**Monoclinic–tetragonal balance temperature from phonon entropy, with volume-shifted modes under compression**

**1. Premises and conventions**

The crystal has the formula MO2, with M = Hf in the illustration. It has two polymorphs, monoclinic (index m) and tetragonal (index t). The index j stands for either of them.

- Both polymorphs are perfect, stoichiometric bulk crystals. Surfaces, interfaces, defects, alloying and electronic excitations are left out of the free energy.
- Energies, volumes, entropies and mode sums are counted per formula unit.
- E_j is the static energy: the energy with all nuclei at rest at their equilibrium positions. It contains no zero-point energy.
- The nuclei vibrate harmonically, and every vibration is stable, which means ω² > 0.
- The temperature is high: ħω/kT is small enough for terms of second order in it to be dropped. Here ħ is the reduced Planck constant, k the Boltzmann constant and ω an angular frequency.
- Pressure P is hydrostatic, equal for both polymorphs, and positive in compression.
- T_b is the temperature at which the two polymorphs have equal Gibbs energy at the same P. At given P and T the polymorph with the lower Gibbs energy is the stable one.

**2. Free energy of one mode**

A harmonic mode has the levels ħω(n + 1/2), with n = 0, 1, 2, ... Write x = ħω/kT. The partition function is a geometric series:

Z = Σ_n exp[−x(n + 1/2)] = exp(−x/2)/[1 − exp(−x)] = 1/[2 sinh(x/2)].

The free energy of the mode is therefore

f = −kT ln Z = kT ln[2 sinh(x/2)].   (1)

To find its high-temperature form, set y = x/2 and use the product formula

sinh(y)/y = Π_n [1 + y²/(n²π²)], with n = 1, 2, 3, ...

For u > 0 the logarithm obeys 0 < ln(1 + u) < u. Taking the logarithm of the product and using Σ_n 1/n² = π²/6 gives

0 < ln[sinh(y)/y] < y²/6.

Since 2 sinh(x/2) = x · sinh(y)/y, and y²/6 = x²/24, equation (1) becomes

f = kT ln(ħω/kT) + r,  with 0 < r < (ħω)²/(24kT).   (2)

The remainder r is of second order in ħω/kT relative to kT, so the high-temperature premise drops it.

Equation (2) already accounts for the zero-point energy. To see this, write (1) as

f = ħω/2 + kT ln[1 − exp(−x)].

For small x the second term is kT ln x − ħω/2 plus terms of second order. The two halves ħω/2 cancel. Adding a zero-point energy difference to E_t − E_m in the high-temperature formula would count it twice.

**3. From one mode to the crystal**

A crystal of N formula units MO2 contains 3N atoms and has 9N normal coordinates. Three of these are uniform translations and carry no restoring force. Their share of the free energy per formula unit goes to zero as N grows. The remaining 9N − 3 coordinates are vibrations, which gives nine per formula unit in the same limit.

This count holds for both polymorphs, whatever the number of formula units in their primitive cells. A larger cell has more branches and a proportionally smaller Brillouin zone.

Define the geometric-mean frequency ω̄_j by

ln ω̄_j = average of ln ω over all vibrations of polymorph j.

The average covers the whole Brillouin zone. It stays finite although acoustic frequencies approach zero, because in three dimensions the density of long acoustic waves falls as ω², and ω² ln ω is integrable at ω = 0.

Summing (2) over the nine modes per formula unit, without r, gives the free energy

F_j = E_j + 9kT ln(ħω̄_j/kT).   (3)

**4. Balance temperature for fixed frequencies**

First let P = 0 and let the frequencies be independent of volume. The vibrations then exert no force on the volume, each polymorph stays at its static equilibrium volume, and the Gibbs energy equals F_j.

Subtract (3) for m from (3) for t. The terms containing ln(ħ/kT) cancel because both polymorphs have nine modes per formula unit:

F_t − F_m = E_t − E_m − 9kT ln(ω̄_m/ω̄_t).   (4)

Setting this difference to zero gives

**T_b = (E_t − E_m)/[9k ln(ω̄_m/ω̄_t)].**   (5)

The same result with a sum over modes reads

T_b = (E_t − E_m)/[k Σ ln(ω_m/ω_t)],   (6)

where the sum runs over nine modes per formula unit. The sum equals Σ ln ω_m − Σ ln ω_t, so the way in which modes of one polymorph are paired with modes of the other has no effect.

The denominator is the entropy difference. From (3),

S_j = −∂F_j/∂T = 9k[1 − ln(ħω̄_j/kT)],   (7)

and hence S_t − S_m = 9k ln(ω̄_m/ω̄_t). The signs then decide the outcome:

- If E_t > E_m and ω̄_m > ω̄_t, T_b is positive. The monoclinic form is stable below it and the tetragonal form above it.
- If both inequalities are reversed, T_b is positive and the order of the phases is reversed.
- If one of them is reversed, (5) is negative, and the two free energies of (4) do not cross at any positive temperature.

The sensitivity to the frequencies follows by differentiating (5). A small relative error ε in the ratio ω̄_m/ω̄_t changes T_b by the relative amount −ε/ln(ω̄_m/ω̄_t). The closer the ratio is to 1, the more strongly the error is amplified.

**5. Compression and volume-shifted modes**

At a given pressure the volume is free to adjust. Let E_j(V) be the static energy at volume V, minimised with respect to cell shape and atomic positions. The frequencies are those of the crystal in this state. The Gibbs energy is the minimum over V of

g_j(V) = E_j(V) + PV + 9kT ln[ħω̄_j(V)/kT].   (8)

Two model laws supply the volume dependence. The first is a static energy quadratic in volume:

E_j(V) = E_j0 + B_j(V − V_j0)²/(2V_j0),   (9)

where V_j0 is the static volume at P = 0 and B_j > 0 is the static bulk modulus there. The second is a power law for the modes:

ω(V) = ω_0 (V/V_j0)^(−γ_j),   (10)

with the same constant γ_j > 0, the Grüneisen parameter, for all modes of polymorph j. Averaging the logarithm of (10) shows that ω̄_j(V) follows the same law. Reducing the volume raises every frequency.

**Equilibrium volume.** Setting the derivative of (8) to zero gives

B_j(V/V_j0 − 1) + P − 9γ_j kT/V = 0.   (11)

The last term is the thermal pressure 9γ_j kT/V. It pushes the volume outwards against the applied pressure P. Equation (11) implies V > V_j0 when the thermal pressure exceeds P, and V < V_j0 when P exceeds the thermal pressure.

Define v_j = V/V_j0 and a_j = 9γ_j kT/(B_j V_j0). Multiplying (11) by v_j/B_j gives

v_j² − (1 − P/B_j)v_j − a_j = 0.

The product of the two roots is −a_j < 0, so one root is positive:

v_j = {1 − P/B_j + √[(1 − P/B_j)² + 4a_j]}/2.   (12)

It is a minimum of g_j, because the second derivative B_j/V_j0 + 9γ_j kT/V² is positive.

**Balance condition.** Let V_j = v_j V_j0 be the equilibrium volumes. Equating the two minima of (8) cancels the terms in ln(ħ/kT) as before and leaves

**T_b = [E_t(V_t) − E_m(V_m) + P(V_t − V_m)]/[kΛ],**   (13)

with

Λ = 9 ln[ω̄_m(V_m)/ω̄_t(V_t)] = 9[ln(ω̄_m0/ω̄_t0) + γ_t ln v_t − γ_m ln v_m].   (14)

Here ω̄_j0 is the geometric mean at V_j0. Compared with (5), the static energy difference has become a difference of E + PV, and each frequency is taken at the equilibrium volume of its own polymorph. The volumes depend on temperature through a_j, so (13) is an equation to be solved for T_b.

**Limit of fixed frequencies.** If γ_j = 0, then a_j = 0 and v_j = 1 − P/B_j. Inserting this into (9) gives

E_j + PV_j = E_j0 + PV_j0 − P²V_j0/(2B_j).   (15)

Equation (13) is then explicit, and at P = 0 it returns (5).

**Slope with pressure.** Since g_j is stationary in V, a small change of P and T changes the Gibbs energy by V_j dP − S_j dT. Equation (7), taken at fixed V, gives S_t − S_m = kΛ. Along the line of equal Gibbs energies the two changes are equal, so

dT_b/dP = (V_t − V_m)/(kΛ).   (16)

For Λ > 0, compression lowers T_b if the tetragonal form has the smaller volume.

**6. Numerical illustration: a model of HfO2 under compression**

The applied pressure is P = 2 GPa. All material parameters below are assumed, so the temperatures belong to this model and not to measured HfO2. The vibrational spectrum of each polymorph is reduced to three mode energies ħω_0, each counted three times, which makes nine modes per formula unit.

Assumed parameters:

- Static energy difference E_t0 − E_m0: 0.16 eV
- Monoclinic mode energies: 20, 40 and 70 meV
- Tetragonal mode energies: 17, 36 and 66 meV
- Static volumes: V_m0 = 35 Å³ and V_t0 = 33 Å³
- Bulk modulus of both polymorphs: 200 GPa
- Grüneisen parameters: γ_m = 1.4 and γ_t = 1.6

**Step 1: fixed frequencies, no pressure.** The geometric-mean mode energies are 38.3 meV (monoclinic) and 34.3 meV (tetragonal). The mode sum is 9 ln(ω̄_m0/ω̄_t0) = 0.980. Equation (5) gives T_b = 1894 K. By the sensitivity rule of section 4, an error of 1 percent in the frequency ratio changes this value by about 9.2 percent.

**Step 2: fixed frequencies, with pressure.** Equation (15) reduces the numerator to 0.135 eV, because the tetragonal form has the smaller volume. With the same mode sum, T_b = 1600 K.

**Step 3: volume-shifted modes, with pressure.** Solving (12), (13) and (14) together gives these values at the balance point:

- Equilibrium volumes: V_m = 35.92 Å³ and V_t = 34.11 Å³
- Thermal pressures: 7.25 GPa (monoclinic) and 8.72 GPa (tetragonal)
- Numerator of (13): 0.146 eV
- Shifted mode sum: Λ = 1.13

The result is

**T_b = 1496 K at P = 2 GPa.**

Both thermal pressures exceed the applied pressure, so both volumes lie above their static values V_j0 even under compression. The modes are therefore softer than at V_j0. The tetragonal modes soften more, which raises the mode sum from 0.980 to 1.13. The numerator rises too, but by a smaller factor, and T_b falls below the value of step 2.

**Effect of compression.** The same equations at P = 0 give 1724 K. Compression thus lowers the balance temperature by 228 K in this model. The local slope from (16) at the applied pressure is −116 K/GPa.

The balance temperature falls with pressure both for fixed frequencies and for volume-shifted modes, and the gap between the two curves narrows as the pressure rises. The curves show T_b against P in the high-temperature form, with all material parameters held at the assumed values listed above. In each treatment the monoclinic form is stable below the curve and the tetragonal form above it.

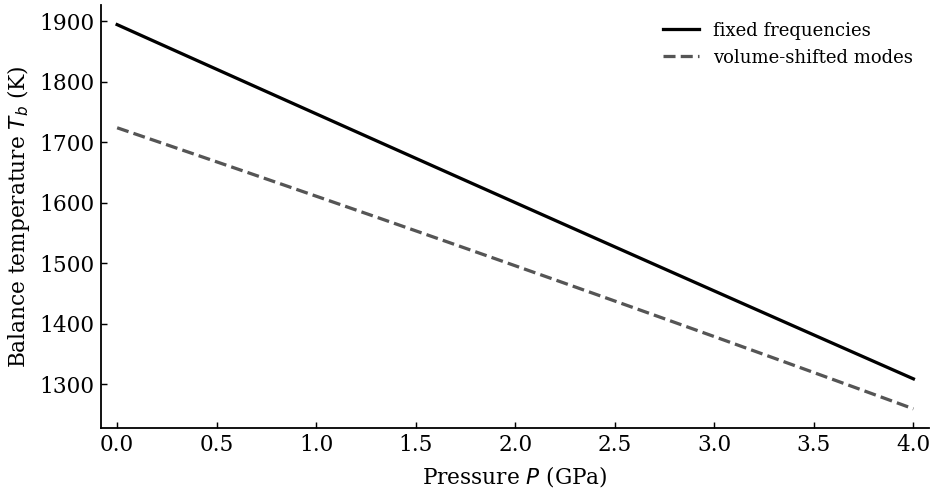

**Check of the high-temperature premise.** Replace the logarithm in (2) by the full oscillator expression (1), and keep the volumes given by (12). The balance temperature becomes 1485 K, which is 11 K lower than the high-temperature result. Since Λ is positive, the monoclinic form of the model is stable just below T_b and the tetragonal form just above it.